**Four changes to a ballistic point contact, and what each does to the phonon line**

Dear colleague, take a circular hole of diameter $d$ in a thin opaque screen between two half-spaces of the same wiring metal, and watch one phonon line in $(1/R)\,dR/dV$. How does the height of the line respond if you

1. squeeze the hole until its resistance is four times larger,
2. warm the contact from 1.5 K to 6 K,
3. switch off umklapp scattering,
4. replace the metal by one whose Fermi wave number is 0.8 times as large, at the same contact resistance?

Each change is made alone, starting from the same contact.

## Premises and conventions

The metal is a model: a spherical Fermi surface, free-electron mass $m$ and one conduction electron per primitive cell. Here $e>0$, $V>0$, $R=dV/dI$, and $R_0$ is the ballistic resistance. The hole is wide compared with the electron wavelength and narrow compared with all mean free paths. Electrons that hit the screen stay on their side. The energies $eV$ and $k_BT$ are small compared with the Fermi energy, so that tracks are straight, and the phonons are in equilibrium at temperature $T$. Phonon scattering is kept to first order.

Let $\alpha^2F(\varepsilon,\theta)$ be the coupling function for phonon energy $\varepsilon$ and scattering angle $\theta$. It is normalised so that an electron at zero temperature, with enough energy, emits phonons at the rate $(2\pi/\hbar)\int d\varepsilon\,\alpha^2F(\varepsilon)$, where $\alpha^2F(\varepsilon)=\int_0^\pi\tfrac12\sin\theta\,d\theta\,\alpha^2F(\varepsilon,\theta)$.

## The result we shall use

**Ballistic resistance.** With $N$ the density of states per volume for both spins, the one-way flux per energy and area is $Nv_F/4$. Hence

$$\frac1{R_0}=\frac{\pi e^2Nv_Fd^2}{16},\qquad R_0=\frac{16\,\rho l}{3\pi d^2},\qquad \rho l=\frac{3}{e^2Nv_F}=\frac{3\pi^2\hbar}{e^2k_F^2}.$$

**Which collisions count.** On the side that receives the electrons, a collision reduces the current if an electron coming out of the hole along $\mathbf n$ is turned into a direction $\mathbf n'$ that leads back through it. Write $\mathbf m=-\mathbf n'$. Both $\mathbf n$ and $\mathbf m$ then point from the hole to the place of collision, which therefore lies in the overlap of two oblique cylinders standing on the hole. At height $z$ their cross-sections are disks displaced by $z\delta$, with

$$\frac1\delta=\frac{n_zm_z}{\sqrt{n_z^2+m_z^2+2n_zm_z\cos\theta}} .$$

Integrating the overlap area over $z$ gives the volume $d^3/(3\delta)$. The average of $1/\delta$ over all orientations of the pair, with zero entered unless $n_z$ and $m_z$ are both positive, is $K(\theta)/8$, where

$$K(\theta)=\tfrac12\left(1-\frac{\theta}{\tan\theta}\right),\qquad \int_0^\pi\tfrac12\sin\theta\,K(\theta)\,d\theta=1 .$$

So the effective volume is $d^3K/24$. The other half-space contributes the same amount, through electrons turned back before they reach the hole.

**Energies.** The two groups of electrons have Fermi levels $eV$ apart. For emission into an empty phonon mode, the integral over electron energy gives $k_BT\,F(y)$ with $F(y)=y/(1-e^{-y})$ and $y=(eV-\varepsilon)/k_BT$. When stimulated emission, absorption and the reverse processes are added, the phonon occupation multiplies terms linear in $V$ and drops out of the second derivative. What remains is the kernel

$$\chi(y)=F''(y)=\frac{(y/2)\coth(y/2)-1}{2\sinh^2(y/2)} .$$

Exchange between groups with the same Fermi level balances in detail.

**Assembly.** At zero temperature,

$$-\frac{d^2I}{dV^2}=2e^3N\,\frac{2\pi}{\hbar}\,\frac{d^3}{24}\,g_{PC}(eV),\qquad g_{PC}(\varepsilon)=\int_0^\pi\tfrac12\sin\theta\,d\theta\,K(\theta)\,\alpha^2F(\varepsilon,\theta).$$

To first order $(1/R)\,dR/dV=-R_0\,d^2I/dV^2$. Multiplication by $R_0$ gives the formula of Kulik, Omelyanchuk and Shekhter,

$$\boxed{\frac1R\frac{dR}{dV}=\frac{8ed}{3\hbar v_F}\,g_{PC}(eV)}$$

At finite temperature $g_{PC}(eV)$ is replaced by

$$\int_0^\infty\frac{d\varepsilon}{k_BT}\,g_{PC}(\varepsilon)\left[\chi\!\left(\frac{eV-\varepsilon}{k_BT}\right)-\chi\!\left(\frac{eV+\varepsilon}{k_BT}\right)\right].$$

The kernel $\chi$ has unit area and a full width at half maximum of 5.44 $k_BT$.

## The starting contact

I assume $k_F=$ 13 nm⁻¹, which gives $v_F=$ 1.50 × 10⁶ m/s. The contact has $R_0=$ 10 Ω, hence $d=$ 11.1 nm. For the phonons I assume a Gaussian line centred at 18 meV, with full width $w=$ 3 meV and height 0.25, the same for every scattering angle. Because $K$ averages to one, this line is both $\alpha^2F$ and $g_{PC}$.

At 1.5 K the peak of $(1/R)\,dR/dV$ is then 7.20 V⁻¹. The zero-temperature emission length of an electron with energy well above the line is 197 nm, more than ten times $d$, as the premises require.

## First by reasoning

**1. Four times the resistance.** Since $R_0\propto d^{-2}$, the diameter halves. The relative signal is proportional to $d$, so it should halve. The absolute slope $dR/dV$ carries another factor $R_0$ and should double. The two ways of plotting the data thus respond with opposite signs.

**2. Warming.** The kernel is even and has unit area. It leaves the centre of a symmetric line in place and preserves its area, but mixes the lower flanks into the peak value. The peak should fall. The mirror term with $eV+\varepsilon$ is set aside here and checked below.

**3. No umklapp.** Replace the Brillouin zone by a sphere of equal volume, with radius $q_D$. One electron per primitive cell means $q_D=2^{1/3}k_F$. The momentum transfer is $2\hbar k_F\sin(\theta/2)$, so a normal process needs $\theta<\theta_N$ with $\sin(\theta_N/2)=2^{-2/3}$, that is, $\theta_N=$ 78.1°. The weight $K$ increases with angle, because

$$\frac{d}{d\theta}(\theta\cot\theta)=\frac{\tfrac12\sin2\theta-\theta}{\sin^2\theta}<0 .$$

It starts as $\theta^2/6$ and diverges as $\pi/[2(\pi-\theta)]$ towards reversal. Removing umklapp removes the large angles, so the point-contact signal should lose a larger fraction than $\alpha^2F$ does.

**4. Smaller Fermi wave number.** At fixed resistance $d\propto1/k_F$, so the hole must be wider. The electrons are also slower, $v_F\propto k_F$, and spend more time near the hole. Both effects raise the signal, which should grow as $k_F^{-2}$ if $g_{PC}$ is held fixed.

## Then by calculation

**1.** With $4R_0$ the diameter is 5.53 nm and the peak is 3.60 V⁻¹, half the starting value. The slope $dR/dV$ at the peak rises from 72.0 to 144 Ω/V. The current curvature $-d^2I/dV^2$ falls to one eighth, in line with its factor $d^3$.

**2.** At $eV$ equal to the line centre, the first kernel multiplies the peak by

$$h(T)=\int_{-\infty}^{\infty}dy\,\chi(y)\,\exp\!\left[-4\ln2\left(\frac{k_BT\,y}{w}\right)^2\right].$$

This factor is 0.968 at 1.5 K and 0.705 at 6 K. The peak falls to 5.25 V⁻¹, which is 0.729 of its starting value. The mirror term changes the warm peak by less than one part in a million.

The thermal full width $\,$5.44 $k_BT$ grows from 0.703 to 2.81 meV. It must not simply be added to the width of the line. Variances add in a convolution, and the variance of $\chi$ is $2\pi^2/3$, so the root-mean-square width of the observed line is

$$\sigma(T)=\sqrt{\frac{w^2}{8\ln2}+\frac{2\pi^2}{3}(k_BT)^2}.$$

It grows from 1.32 to 1.84 meV.

**3.** With the coupling unchanged below $\theta_N$ and zero above it, the surviving fraction of $\alpha^2F$ is $\sin^2(\theta_N/2)=$ 0.397. The surviving fraction of $g_{PC}$ is

$$\int_0^{\theta_N}\tfrac12\sin\theta\,K\,d\theta=\tfrac14\left(2-2\cos\theta_N-\theta_N\sin\theta_N\right)=\text{ }$$

0.0634. The peak drops to 0.457 V⁻¹. Read the other way, umklapp supplies the fraction 0.937 of the original line, although its share of $\alpha^2F$ is 0.603. In this model the spectrum is dominated by umklapp, and the geometry of the hole strengthens that dominance.

**4.** Eliminating $d$ and $v_F$ gives

$$\frac1R\frac{dR}{dV}=\frac{32\,m}{3\hbar^2k_F^2}\sqrt{\frac{\pi\hbar}{R_0}}\;g_{PC}(eV).$$

The hole widens to 13.8 nm, the Fermi velocity falls to 1.20 × 10⁶ m/s, and the peak rises to 11.3 V⁻¹, a factor of 1.56. The emission length is still more than ten times the diameter. The angle $\theta_N$ does not change, since $q_D/k_F$ is fixed by the one electron per primitive cell.

The plot below shows the whole phonon line for the starting contact and after each of the four changes, without the negligible mirror term. Apart from the one change named on each curve, the contact stays at 10 Ω and 1.5 K with $k_F=$ 13 nm⁻¹. Warming lowers and broadens the line, whereas the other three changes only rescale its height.

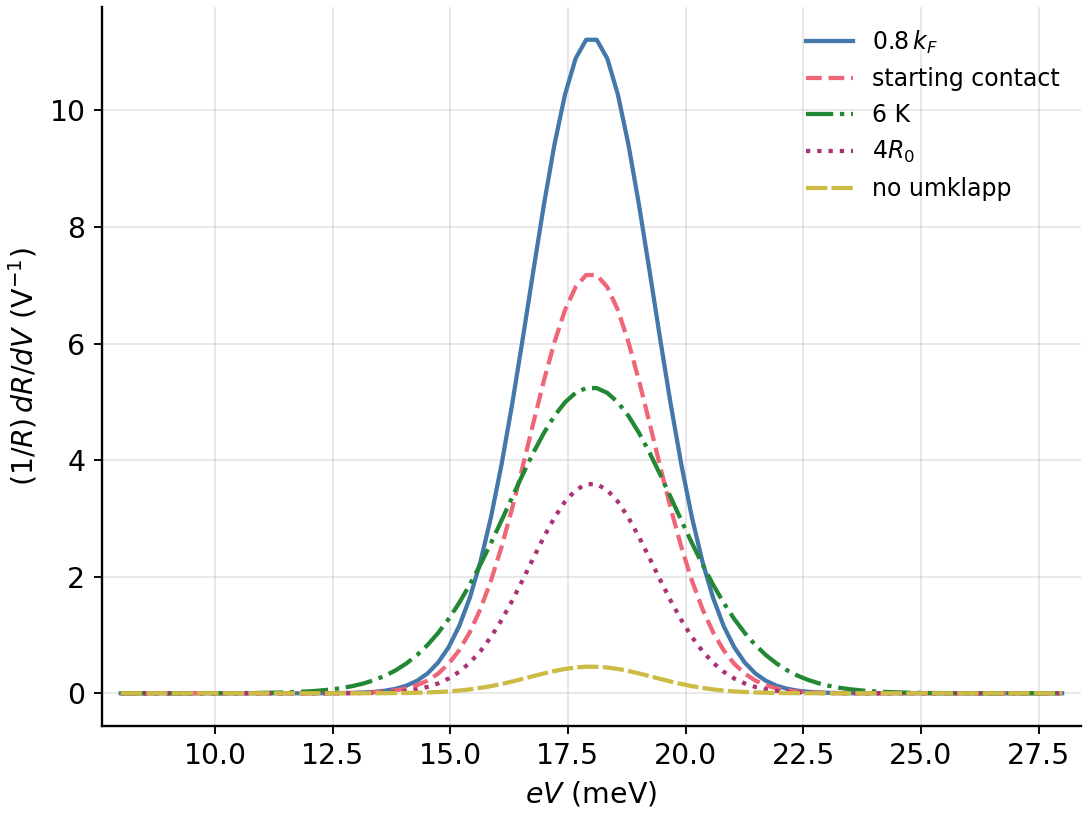

## The answers side by side

| Change | Peak of $(1/R)\,dR/dV$ in V⁻¹ | Relative to start |
|---|---|---|
| Starting contact | 7.20 | 1 |
| Resistance four times larger | 3.60 | 0.500 |
| Temperature 6 K | 5.25 | 0.729 |
| Umklapp switched off | 0.457 | 0.0634 |
| $k_F$ multiplied by 0.8 | 11.3 | 1.56 |

The last formula also tells you how to compare two such metals at equal sensitivity. The prefactor stays the same if $k_F^2\sqrt{R_0}$ does. For the metal with the smaller $k_F$ you should therefore set the contact to 24.4 Ω instead of 10 Ω. At equal temperature and equal line width, any remaining difference in peak height then measures a difference in $g_{PC}$, within the premises above.